## Why should the powder limit of a showerhead reactor depend on pressure times gap?

I am modelling disilane in a carrier gas between a showerhead and a wafer, which I treat as two infinite parallel plates a distance $L$ = 10 mm apart. The gas is ideal and at rest, with a uniform temperature $T$ = 700 K and a disilane mole fraction $x$ = 0.01.

Silyl-type radicals form in the gas and disappear in one of two ways. They reach a plate, which absorbs them, or they add to a disilane molecule, which I count as the first step towards powder. For these model radicals I assume a rate constant of addition $k$ = 10⁻¹¹ cm³/s and a diffusion coefficient $D=D_0/p$, where $p$ is the total pressure and $D_0$ = 20 Pa m²/s is also assumed. Neither $k$ nor $D_0$ depends on pressure or composition.

I define powder onset as the point where the addition frequency equals the slowest rate of diffusive loss to the plates.

1. How does a condition on $pL$ follow, and what is the onset pressure in my gap?
2. At a working pressure of 200 Pa, how far can I widen the gap or enrich the mixture before reaching onset?
3. If radicals are generated uniformly, what fraction of them adds to disilane? Would defining onset by that fraction change the $pL$ rule?

---

## Answer

The addition frequency grows as $p$, while the diffusive loss rate falls as $1/(pL^2)$. Their ratio therefore goes as $(pL)^2$, and fixing the ratio fixes $pL$. The onset pressures, gap and mole fraction below belong to your model, since they rest on the assumed $k$ and $D_0$.

### The radical balance

Put the plates at $z=0$ and $z=L$, and let $n(z,t)$ be the number density of radicals. I take the radicals to be so dilute that they neither deplete the disilane nor react with each other. An addition removes one radical from $n$, and its product is not followed further.

By the ideal gas law the disilane density is $N=xp/(k_BT)$, with $k_B$ the Boltzmann constant. Each radical thus adds with the frequency

$$\nu = kN=\frac{kxp}{k_BT}.$$

With Fick's law and a generation rate $G$ per unit volume, the balance is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-\nu n+G,\qquad n(0,t)=n(L,t)=0. \tag{1}$$

The boundary conditions express the absorption at the plates.

### 1. The onset condition

Switch off the source and expand $n$ in the functions $\sin(j\pi z/L)$, $j=1,2,\dots$, which vanish at both plates. Substitution in (1) shows that each term decays on its own:

$$n=\sum_j a_j\sin\frac{j\pi z}{L}\,\exp\left[-\left(\nu+\frac{j^2\pi^2D}{L^2}\right)t\right].$$

The diffusive part of the decay rate is smallest for $j=1$, where it equals

$$\nu_d=\frac{\pi^2D}{L^2}=\frac{\pi^2D_0}{pL^2}.$$

Define the Damköhler number as the ratio of the two rates:

$$\mathrm{Da}=\frac{\nu}{\nu_d}=\frac{kx\,(pL)^2}{\pi^2D_0k_BT}. \tag{2}$$

Your onset is $\mathrm{Da}=1$. Marking it with a star and solving for $pL$ gives

$$\boxed{(pL)_*=\pi\sqrt{\frac{D_0k_BT}{kx}}} \tag{3}$$

Since 1 J/m³ = 1 Pa, the quantity under the root has the unit

$$\frac{(\mathrm{Pa\,m^2\,s^{-1}})\,\mathrm{J}}{\mathrm{m^3\,s^{-1}}}=\mathrm{Pa^2\,m^2},$$

so the right side of (3) is a pressure times a length. With your data:

- $k_BT$ = 9.66 × 10⁻²¹ J
- $kx$ = 1.00 × 10⁻¹⁹ m³/s
- $D_0k_BT/(kx)$ = 1.93 Pa² m²
- $(pL)_*$ = 4.37 Pa m

Dividing by $L$ = 0.010 m gives the onset pressure, $p_*$ = **437 Pa**.

At this pressure the disilane density is $N$ = 4.52 × 10²⁰ m⁻³, so $\nu$ = 4520 s⁻¹. The diffusion coefficient is $D$ = 0.0458 m²/s, so $\nu_d$ = 4520 s⁻¹, equal to $\nu$ as required.

### 2. The margin at the working pressure

At fixed gap and composition, (2) reads $\mathrm{Da}=(p/p_*)^2$. For $p$ = 200 Pa this is 0.210, so the working point lies below onset.

**Widening the gap.** At fixed $p$ and $x$, onset is reached at $L=(pL)_*/p$ = **21.8 mm**.

**Enriching the mixture.** At fixed $p$ and $L$, the Damköhler number is proportional to $x$. Onset is reached at the mole fraction $x/\mathrm{Da}$ = **0.0477**.

The rule $pL$ = constant requires a fixed mole fraction. If you instead hold the disilane partial pressure $p_s=xp$ fixed and raise $p$ by adding carrier gas, $\nu$ stays constant and $\nu_d$ alone changes. Putting $x=p_s/p$ into (2), the onset condition becomes

$$pL^2=\frac{\pi^2D_0k_BT}{kp_s}.$$

Your working point has $p_s$ = 2 Pa. Along this path the 10 mm gap reaches onset at a total pressure of 954 Pa.

### 3. The fraction of radicals that adds

Take $G$ uniform and constant, and introduce the reaction-diffusion length $\ell=\sqrt{D/\nu}$. The steady form of (1) has the particular solution $G/\nu$ and the homogeneous solutions $e^{\pm z/\ell}$. The combination that vanishes at both plates is

$$n(z)=\frac{G}{\nu}\left[1-\frac{\cosh[(z-L/2)/\ell]}{\cosh\varphi}\right],$$

where

$$\varphi=\frac{L}{2\ell}=\frac{pL}{2}\sqrt{\frac{kx}{D_0k_BT}}=\frac{\pi}{2}\sqrt{\mathrm{Da}}. \tag{4}$$

Per unit plate area, radicals are generated at the rate $GL$ and add at the rate $\nu\int_0^L n\,dz$. The hyperbolic cosine in the numerator integrates to $2\ell\sinh\varphi$, so the fraction that adds is

$$f=\frac{\nu}{GL}\int_0^L n\,dz=1-\frac{\tanh\varphi}{\varphi}. \tag{5}$$

The two plates together receive the flux $2D\,n'(0)=GL\tanh\varphi/\varphi$, which accounts for the remaining fraction $1-f$.

For the 10 mm gap at $x$ = 0.01:

| $p$ (Pa) | $\nu$ (s⁻¹) | $\nu_d$ (s⁻¹) | $\mathrm{Da}$ | $f$ |
|---|---|---|---|---|
| 100 | 1030 | 1.97 × 10⁴ | 0.0524 | 0.0410 |
| 200 (working point) | 2070 | 9870 | 0.210 | 0.143 |
| 437 (onset) | 4520 | 4520 | 1 | 0.416 |
| 800 | 8280 | 2470 | 3.35 | 0.655 |

Thus **14.3 %** of the radicals add at the working pressure, and **41.6 %** at onset.

The fraction at onset is below one half because a uniform source also feeds the higher modes. Its sine series has the coefficients $4G/(j\pi)$ for odd $j$, and each of these sines integrates to $2L/(j\pi)$. Mode $j$ therefore carries the share $8/(\pi^2j^2)$ of the total generation. Of that share, the part $\nu/(\nu+j^2\nu_d)$ is lost by addition, so

$$f=\sum_{j\ \mathrm{odd}}\frac{8}{\pi^2j^2}\,\frac{\mathrm{Da}}{\mathrm{Da}+j^2}.$$

At $\mathrm{Da}=1$ the lowest mode divides equally between addition and the plates, while every higher mode loses more to the plates.

### Defining onset by the fraction

The fraction (5) rises smoothly from 0 to 1 as $\varphi$ goes from 0 to infinity, with the slope

$$\frac{df}{d\varphi}=\frac{\sinh 2\varphi-2\varphi}{2\varphi^2\cosh^2\varphi}>0.$$

Onset in this model is therefore a crossover, with no jump at $\mathrm{Da}=1$. Because $f$ is strictly increasing, any chosen critical fraction $f_c$ between 0 and 1 corresponds to a single value $\varphi_c$. By (4), that value is reached at

$$pL=2\varphi_c\sqrt{\frac{D_0k_BT}{kx}}.$$

For $f_c=1/2$, solving (5) gives $\varphi_c$ = 1.92, and the onset pressure in your gap becomes 532 Pa instead of 437 Pa. The new definition replaces the factor $\pi$ in (3) by $2\varphi_c$ and leaves the scaling unchanged: at fixed temperature, doubling the gap halves the onset pressure, and so does quadrupling the disilane mole fraction.

The fraction $f$ rises smoothly through onset, and each doubling of the gap moves the whole curve to half the pressure without changing its shape on the logarithmic axis. The curves show (5) for gaps of 5, 10 and 20 mm at $T$ = 700 K and $x$ = 0.01. Whichever horizontal line you take as onset, $\mathrm{Da}=1$ or $f_c=1/2$, the three curves cross it at a common value of $pL$.

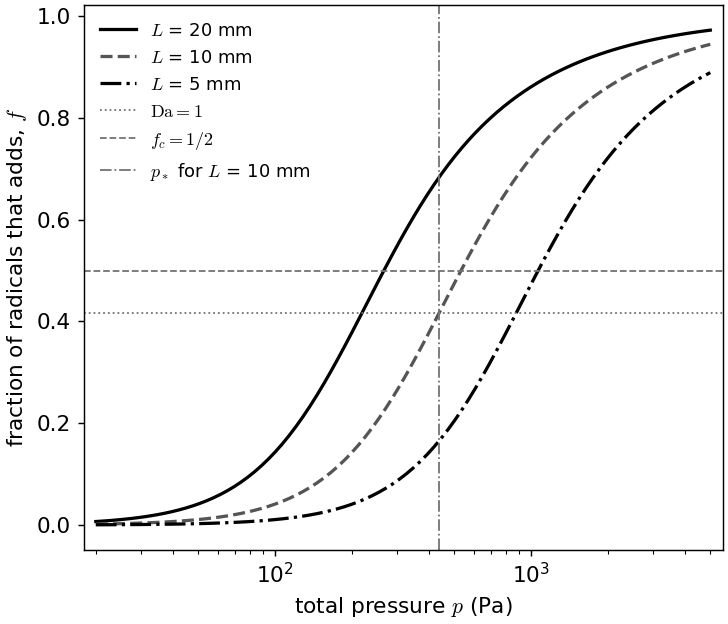

